# Appendix A. Spreading of a fixed implanted dose under extrinsic diffusion: a wrong normalisation and its repair

A dose lying beneath a reflecting surface must be normalised over the half-space that it occupies. The attempt in Section A.2 normalises it over the full space and is **wrong**.

## A.1 Model

The wafer fills $x\ge 0$ and holds a donor dose $Q$ per unit area, with concentration $C(x,t)$. The premises are these.

1. The temperature is constant. Clusters have dissolved by $t=0$ and do not form again.
2. The donors are singly ionised, and neutrality gives the electron concentration $n=C$. This is the extrinsic limit $C\gg n_i$, where $n_i$ is the intrinsic concentration. The model applies it down to $C=0$.
3. A donor moves as a neutral pair with a singly negative point defect. Defects and pairs are in local equilibrium and obey Boltzmann statistics. The pairs, a small fraction of the donors, then have a concentration proportional to $Cn/n_i$.
4. The surface reflects, so the flux $J$ vanishes at $x=0$. It also vanishes at great depth.
5. The initial profile is shallow and is represented by a sheet of zero thickness at the surface.

Neutral pairs do not drift in an electric field, so the flux follows the gradient of their concentration. With $D_i$ the donor diffusivity at $n=n_i$,

$$
J=-D_i\frac{\partial}{\partial x}\left(\frac{Cn}{n_i}\right)=-kC\frac{\partial C}{\partial x},\qquad k=\frac{2D_i}{n_i}. \tag{A1}
$$

The effective diffusivity is $D=kC$, and continuity gives

$$
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(kC\frac{\partial C}{\partial x}\right). \tag{A2}
$$

## A.2 The wrong attempt

Seek a self-similar solution $C=t^{-a}f(\eta)$ with $\eta=x\,t^{-b}$. A constant dose requires $a=b$. The two sides of (A2) scale as $t^{-a-1}$ and $t^{-2a-2b}$, which requires $a+2b=1$. Hence $a=b=1/3$, and (A2) becomes

$$
-\tfrac13(\eta f)'=k(ff')'. \tag{A3}
$$

One integration makes $kff'+\eta f/3$ a constant, and zero flux at $\eta=0$ sets that constant to zero. Wherever $f>0$, therefore, $f'=-\eta/(3k)$. A second integration gives

$$
C=\frac{X^2-x^2}{6kt}\quad\text{for } x<X,\qquad X\propto t^{1/3}, \tag{A4}
$$

with $C=0$ beyond the front $X$. The flux is $J=xC/(3t)$. It vanishes at the front, so the parabola joins the empty region without a source or sink.

The prefactor of $X$ remains to be fixed. Marking its results with the subscript w, the attempt equates the area under the whole parabola to the dose:

$$
Q=\int_{-x_w}^{x_w}\frac{x_w^2-x^2}{6kt}\,dx=\frac{2x_w^3}{9kt}.\qquad\textbf{(wrong)} \tag{A5}
$$

The front depth and the peak concentration then come out as

$$
x_w=\left(\frac{9kQt}{2}\right)^{1/3},\qquad C_w(0,t)=\left(\frac{3Q^2}{32kt}\right)^{1/3}.\qquad\textbf{(wrong)} \tag{A6}
$$

## A.3 The symptom

The profile $C_w$ satisfies (A2), has zero flux at the surface and has the correct powers of time. Substitution into the differential equation therefore cannot expose the error. Counting the atoms in the wafer does:

$$
\int_0^{x_w}C_w\,dx=\frac{x_w^3}{9kt}=\frac Q2. \tag{A7}
$$

Half of the dose is missing. It cannot have escaped during the anneal, because premise 4 gives

$$
\frac{d}{dt}\int_0^\infty C\,dx=J(0,t)-J(\infty,t)=0.
$$

The deficit in (A7) is moreover independent of time. It persists as $t\to0$, so the attempt violates the initial condition.

The same symptom can be read from the two results in (A6) without knowing $k$ or $t$. A half parabola has an area equal to two thirds of its height times its width, so peak concentration times front depth must equal $3Q/2$. The product in (A6) is $3Q/4$.

## A.4 The faulty line

The fault lies in (A5), in the lower limit of the integral. Equations (A1) to (A4) are sound, but the interval $-x_w<x<0$ is outside the wafer, and (A5) places half of the atoms there.

A reflecting surface may be replaced by a mirror plane, since an even profile carries no flux through $x=0$. The mirror image then holds a dose $Q$ of its own, and the full-space integral must equal $2Q$. Equation (A5) belongs to a different problem, a sheet of dose $Q$ buried in an unbounded crystal, which sends $Q/2$ to each side.

## A.5 The mended derivation

Keep (A4), call the front $x_f$, and integrate over the wafer:

$$
Q=\int_0^{x_f}\frac{x_f^2-x^2}{6kt}\,dx=\frac{1}{6kt}\left(x_f^3-\frac{x_f^3}{3}\right)=\frac{x_f^3}{9kt}. \tag{A8}
$$

Under premises 1 to 5 the solution is

$$
\boxed{\,C(x,t)=\frac{x_f^2-x^2}{6kt}\quad(0\le x\le x_f),\qquad x_f=(9kQt)^{1/3}\,} \tag{A9}
$$

with $C=0$ for $x>x_f$. The peak lies at the surface:

$$
C(0,t)=\frac{3Q}{2x_f}=\left(\frac{3Q^2}{8kt}\right)^{1/3}. \tag{A10}
$$

The depth grows as $t^{1/3}$, the peak falls as $t^{-1/3}$, and their product is $3Q/2$ as required. As $t\to0$ the profile contracts to a surface sheet holding the full dose.

The repair amounts to replacing $Q$ by $2Q$ in (A6). Doubling $C_w$ instead would restore the dose but violate (A2), whose left side would be multiplied by 2 and whose right side by 4. The function $2C_w$ is the solution for the coefficient $k/2$: its front is still too shallow, and its peak is too high by the factor $2^{1/3}$.

## A.6 Size of the error

Dividing (A6) by (A9) and (A10) gives ratios that are independent of $k$, $Q$ and $t$:

$$
\frac{x_w}{x_f}=2^{-1/3},\qquad \frac{C_w(0,t)}{C(0,t)}=2^{-2/3}. \tag{A11}
$$

Take an arsenic dose of 10¹⁶ cm⁻², annealed at 950 °C for 36000 s after the clusters have dissolved. For this temperature assume the model parameters $D_i$ = 3 × 10⁻¹⁶ cm²/s and $n_i$ = 5 × 10¹⁸ cm⁻³, so that $k$ = 1.2 × 10⁻³⁴ cm⁵/s. The depths and concentrations below rest on these assumed values and are those of the model.

| Quantity | Wrong attempt | Mended result | Shortfall |
|---|---|---|---|
| Front depth (nm) | 579 | 730 | 20.6 % |
| Peak concentration (cm⁻³) | 1.29 × 10²⁰ | 2.06 × 10²⁰ | 37.0 % |
| Dose in the wafer (cm⁻²) | 5.00 × 10¹⁵ | 1.00 × 10¹⁶ | 50.0 % |

The attempt puts the front 151 nm too close to the surface. Integrating (A9) from $x_w$ to $x_f$ shows that the region it declares empty holds the fraction $\tfrac54-\tfrac32\,2^{-1/3}$ of the dose, or 5.9 %.

The error carries over to quantities inferred from the formulas. To reach a chosen depth, (A6) prescribes twice the necessary time, so an anneal aimed at 730 nm would drive the model front to 920 nm. If (A6) is used to extract $k$ from a profile that obeys (A9), the depth yields $2k$ and the peak yields $k/4$. The two estimates disagree by a factor of 8.

The mended profile can also be compared with premises 2 and 5. Its peak is 41 times $n_i$, and it exceeds $n_i$ down to the depth $x_f\sqrt{1-n_i/C(0,t)}$ = 721 nm. For an initial half parabola of dose $Q$ and finite depth $x_0$, the solution is (A9) with $t$ replaced by $t+x_0^3/(9kQ)$, because (A2) is unchanged by a shift in time. The front then lies at $(x_0^3+9kQt)^{1/3}$. An assumed $x_0$ = 100 nm moves it deeper by 0.63 nm, less than a hundredth of the displacement caused by the wrong normalisation.

The plot below compares the mended profile (A9) with $C_w$ and $2C_w$ for $Q$ = 10¹⁶ cm⁻², $t$ = 36000 s and $k$ = 1.2 × 10⁻³⁴ cm⁵/s. The mended profile stays above $n_i$ almost to its front at $x_f$ = 730 nm, while $C_w$ ends at $x_w$ = 579 nm and encloses only half the area. Doubling $C_w$ restores the area, but leaves the front too shallow and makes the peak too high by the factor $2^{1/3}$.

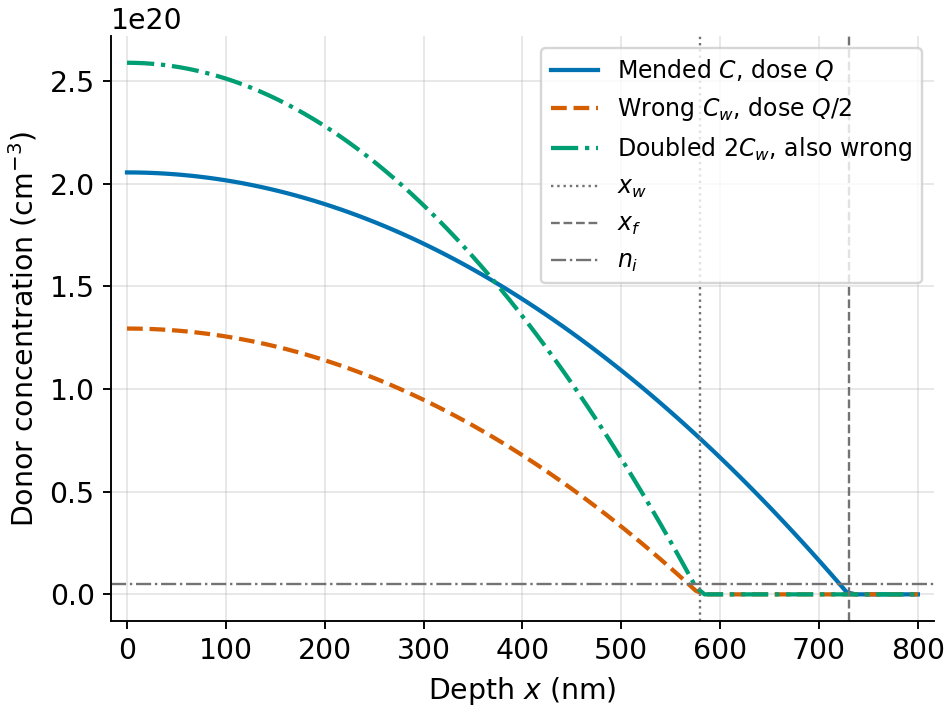

